# Can thinning a die make the warpage worse?

My test piece for die thinning is a copper layer, standing in for the die, bonded to a titanium disc of thickness 1 mm and radius 15 mm. It is flat and free of stress at 293 K, and I warm it by 50 K.

Stoney's formula makes the curvature proportional to the layer thickness, so thinner should mean flatter. But a very thick layer should hardly be bent by a thin plate, so thinner should mean more warped. Which is right? Is there a minimal model that gives the worst thickness in closed form, and how much does it matter that the two moduli are not quite equal?

---

## Answer

Each argument holds on its own side of a maximum. For equal moduli the warpage is greatest when the layer is **half as thick as the plate**. A model with two amplitudes, one for stretching and one for bending, gives this result.

### Premises

The layer has thickness $h_1$, the plate has thickness $h_2$, and $H=h_1+h_2$. Both are homogeneous, isotropic and linearly elastic, and they are perfectly bonded. Strains and slopes are small enough for the geometry to be treated as linear. The temperature is uniform and the faces carry no load. The free rim is represented by requiring zero net force and zero net moment per unit length of edge.

With expansion coefficients $\alpha_1$ and $\alpha_2$, the mismatch strain is

$$\Delta\varepsilon=(\alpha_1-\alpha_2)\,\Delta T .$$

Thinning is taken to remove material without changing $\Delta\varepsilon$. The relevant stiffness is the biaxial modulus $M=E/(1-\nu)$, where $E$ is Young's modulus and $\nu$ is Poisson's ratio. To begin with, both materials have the same $M$.

### The two-amplitude model

Measure $z$ from the midplane of the whole stack, positive toward the layer. Measure the in-plane strain from the freely expanded state of the plate, and expand it in the two basis functions $1$ and $z$:

$$\varepsilon(z)=\varepsilon_0+\kappa z .$$

Here $\kappa$ is the curvature, positive when the layer side is convex. The stress is the same in both in-plane directions,

$$\sigma(z)=M\,[\varepsilon_0+\kappa z-\varepsilon^*(z)],$$

where $\varepsilon^*=\Delta\varepsilon$ in the layer and $\varepsilon^*=0$ in the plate. Each direction stores an energy density $\sigma^2/(2M)$, so the energy per unit area is

$$U=M\int_{-H/2}^{H/2}(\varepsilon_0+\kappa z-\varepsilon^*)^2\,dz .$$

The functions $1$ and $z$ are orthogonal on this interval, and the centre of the layer lies at $z=h_2/2$. The integral therefore separates into a stretching part, a bending part and a constant:

$$\frac{U}{M}=\left(H\varepsilon_0^2-2\Delta\varepsilon\,h_1\varepsilon_0\right)+\left(\frac{H^3}{12}\kappa^2-\Delta\varepsilon\,h_1h_2\,\kappa\right)+\Delta\varepsilon^2h_1 .$$

Minimising each bracket gives

$$\varepsilon_0=\frac{h_1}{H}\,\Delta\varepsilon,\qquad \boxed{\kappa=\frac{6\,\Delta\varepsilon\,h_1h_2}{(h_1+h_2)^3}}$$

### Why two amplitudes suffice

The conditions $\partial U/\partial\varepsilon_0=0$ and $\partial U/\partial\kappa=0$ read $\int\sigma\,dz=0$ and $\int\sigma z\,dz=0$. These are the two rim conditions, and each amplitude serves to meet one of them.

The assumed strain comes from the continuous displacement field

$$u_x=(\varepsilon_0+\kappa z)\,x,\quad u_y=(\varepsilon_0+\kappa z)\,y,\quad u_z=-\tfrac12\kappa\,(x^2+y^2)+g(z).$$

All its shear strains vanish, and $g'(z)$ can be chosen in each material to make $\sigma_{zz}=0$. The remaining stresses do not depend on $x$ or $y$, so they satisfy equilibrium and put no traction on the faces or the interface. The model thus solves the three-dimensional equations exactly under the stated premises.

From $u_z$, the height difference between the centre and the rim of a disc of radius $a$ is

$$\delta=\tfrac12|\kappa|\,a^2 ,$$

which I take as the measure of warpage.

### The worst thickness

Hold $h_2$ fixed and put $\xi=h_1/h_2$. Then

$$\kappa=\frac{\Delta\varepsilon}{h_2}f(\xi),\qquad f(\xi)=\frac{6\xi}{(1+\xi)^3},\qquad f'(\xi)=\frac{6(1-2\xi)}{(1+\xi)^4}.$$

The derivative changes sign once, from positive to negative, so the curvature is greatest in magnitude at

$$\boxed{h_1=\frac{h_2}{2},\qquad \kappa_{\text{peak}}=\frac{8\,\Delta\varepsilon}{9\,h_2}}$$

The bending part of $U$ shows the competition: the driving term grows as $h_1$, while the stiffness grows as $(h_1+h_2)^3$. For $\xi\to0$ the curvature tends to $6\Delta\varepsilon\,h_1/h_2^2$, which is Stoney's formula for equal moduli and your first argument. For $\xi\to\infty$ it falls as $6\Delta\varepsilon\,h_2/h_1^2$, which is your second.

Reversing the sign of $\Delta\varepsilon$ reverses the bow and leaves the worst thickness unchanged. The result therefore also covers a die that expands less than its substrate.

Suppose you start at $h_1=h_2$, where $f=3/4$. Halving the layer multiplies the warpage by $32/27$. To find where it returns to its starting value, set $f=3/4$, which gives

$$(\xi-1)(\xi^2+4\xi-1)=0 .$$

You have to thin below $\xi=\sqrt5-2$, or 0.236 of the plate thickness, before the piece is flatter than it was.

### Comparison with the general bilayer

Now let the moduli differ, with $n=M_1/M_2$. The same displacement field applies. Moving the origin of $z$ to the interface, where the strain is $\varepsilon_i$, turns the force and moment conditions into

$$\begin{pmatrix}1+n\xi & \tfrac12(n\xi^2-1)\\ \tfrac12(n\xi^2-1) & \tfrac13(1+n\xi^3)\end{pmatrix}\begin{pmatrix}\varepsilon_i\\ \kappa h_2\end{pmatrix}=\Delta\varepsilon\begin{pmatrix}n\xi\\ \tfrac12n\xi^2\end{pmatrix}.$$

The determinant is $Q/12$, with

$$Q=1+4n\xi+6n\xi^2+4n\xi^3+n^2\xi^4 .$$

Solving gives Timoshenko's bilayer formula,

$$\kappa=\frac{\Delta\varepsilon}{h_2}f_n(\xi),\qquad f_n(\xi)=\frac{6n\xi(1+\xi)}{Q}.$$

For $n=1$ we have $Q=(1+\xi)^4$, and $f_n$ reduces to $f$. The derivative factorises:

$$f_n'(\xi)=\frac{6n\,(1+2\xi+n\xi^2)\,(1-3n\xi^2-2n\xi^3)}{Q^2}.$$

The last factor in the numerator falls steadily from 1 and crosses zero once. Every modulus ratio thus has a single peak $\xi_*$, given by

$$n\,\xi_*^2\,(3+2\xi_*)=1,\qquad f_n(\xi_*)=\frac{3+2\xi_*}{2(1+\xi_*)^2}.$$

Setting $n=1$ returns $1/2$ and $8/9$. Raising $n$ lowers $\xi_*$ and raises the peak.

The same linear system gives the stress at the free surface of the layer:

$$\sigma_{\text{top}}=-M_1\Delta\varepsilon\,\frac{1-3n\xi^2-2n\xi^3}{Q}.$$

It vanishes at $\xi_*$, which explains the position of the peak. Removing an infinitesimal unstressed skin disturbs neither the force balance nor the moment balance, so the curvature is stationary there.

### Numbers for copper on titanium

The compiled expansion coefficients at 293 K (Kaye and Laby) are 16.5 ppm/K for copper and 8.6 ppm/K for polycrystalline titanium. Assuming them constant over your temperature step gives $\Delta\varepsilon$ = 3.95 × 10⁻⁴.

The compiled elastic constants, in GPa, are:

| | $C_{11}$ | $C_{12}$ | $C_{44}$ | $C_{33}$ | $C_{13}$ |
|---|---|---|---|---|---|
| Cu (cubic) | 168.3 | 121.2 | 75.7 | $=C_{11}$ | $=C_{12}$ |
| Ti (hexagonal) | 162.4 | 92 | 46.7 | 180.7 | 68 |

They are room-temperature values listed by Blaschke, except for titanium's $C_{13}$, a 4 K value (Ferrari 2019). I assume that all of them apply unchanged to the test piece.

I model each metal as randomly oriented grains under uniform strain (the Voigt average). The bulk and shear moduli are then

$$B_{\rm Cu}=\frac{C_{11}+2C_{12}}{3},\qquad G_{\rm Cu}=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

$$B_{\rm Ti}=\frac{2C_{11}+2C_{12}+4C_{13}+C_{33}}{9},\qquad G_{\rm Ti}=\frac{7C_{11}-5C_{12}-4C_{13}+2C_{33}+12C_{44}}{30}.$$

With $M=18BG/(3B+4G)$, the model has $M_1$ = 214 GPa and $M_2$ = 171 GPa, so $n$ = 1.25. The warpage of your disc comes out as follows.

| $h_1/h_2$ | $\delta$ for equal moduli (µm) | $\delta$ for $n$ = 1.25 (µm) |
|---|---|---|
| 2 | 19.8 | 18.8 |
| 1 | 33.3 | 33.2 |
| 1/2 | 39.5 | 41.0 |
| 1/4 | 34.1 | 37.2 |
| 1/8 | 23.4 | 26.8 |

The equal-modulus model peaks at 0.500 mm of copper, with a curvature of 0.351 m⁻¹. With the modulus ratio included, the peak lies at 0.452 mm, with a curvature of 0.366 m⁻¹ and a warpage of 41.1 µm. A layer stiffer by 25% thus lowers the worst thickness by 9.6% and raises the greatest warpage by 4.2%.

In this model of your test piece, thinning the copper increases the warpage until 0.452 mm remains, and reduces it from there on.

The plot below shows the warpage $\delta$ against the copper thickness $h_1$, for equal moduli and for $n$ = 1.25, with the plate thickness fixed at 1 mm, the radius at 15 mm and the temperature step at 50 K. Both curves rise linearly at first, as in Stoney's formula, pass through a single maximum and then fall more slowly as the layer becomes harder to bend. The stiffer layer only moves the peak from 0.500 mm to 0.452 mm and lifts it from 39.5 µm to 41.1 µm.

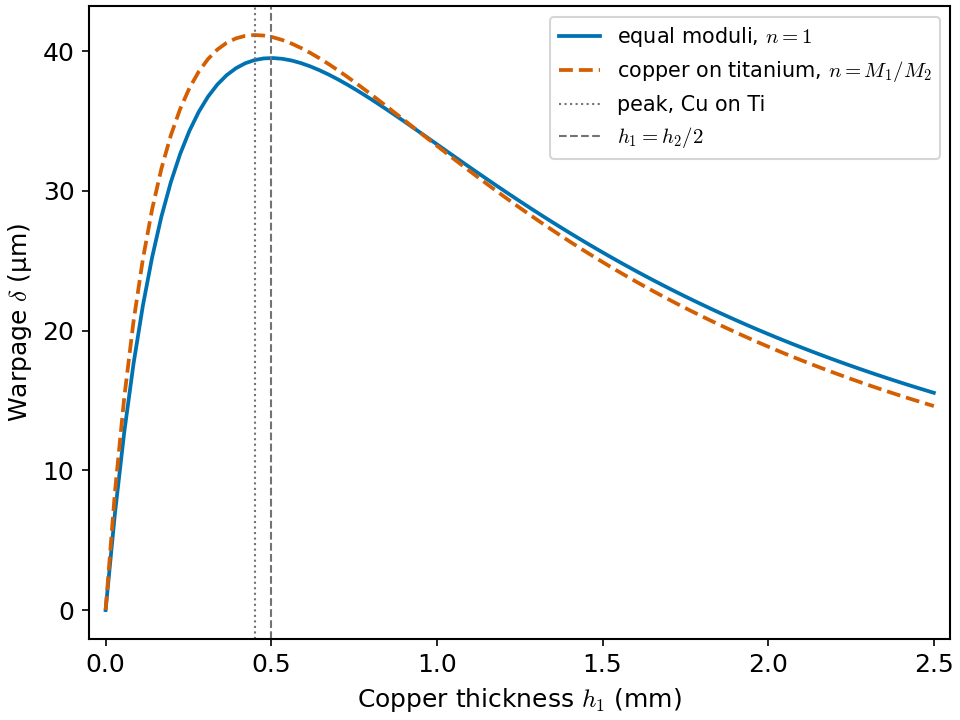

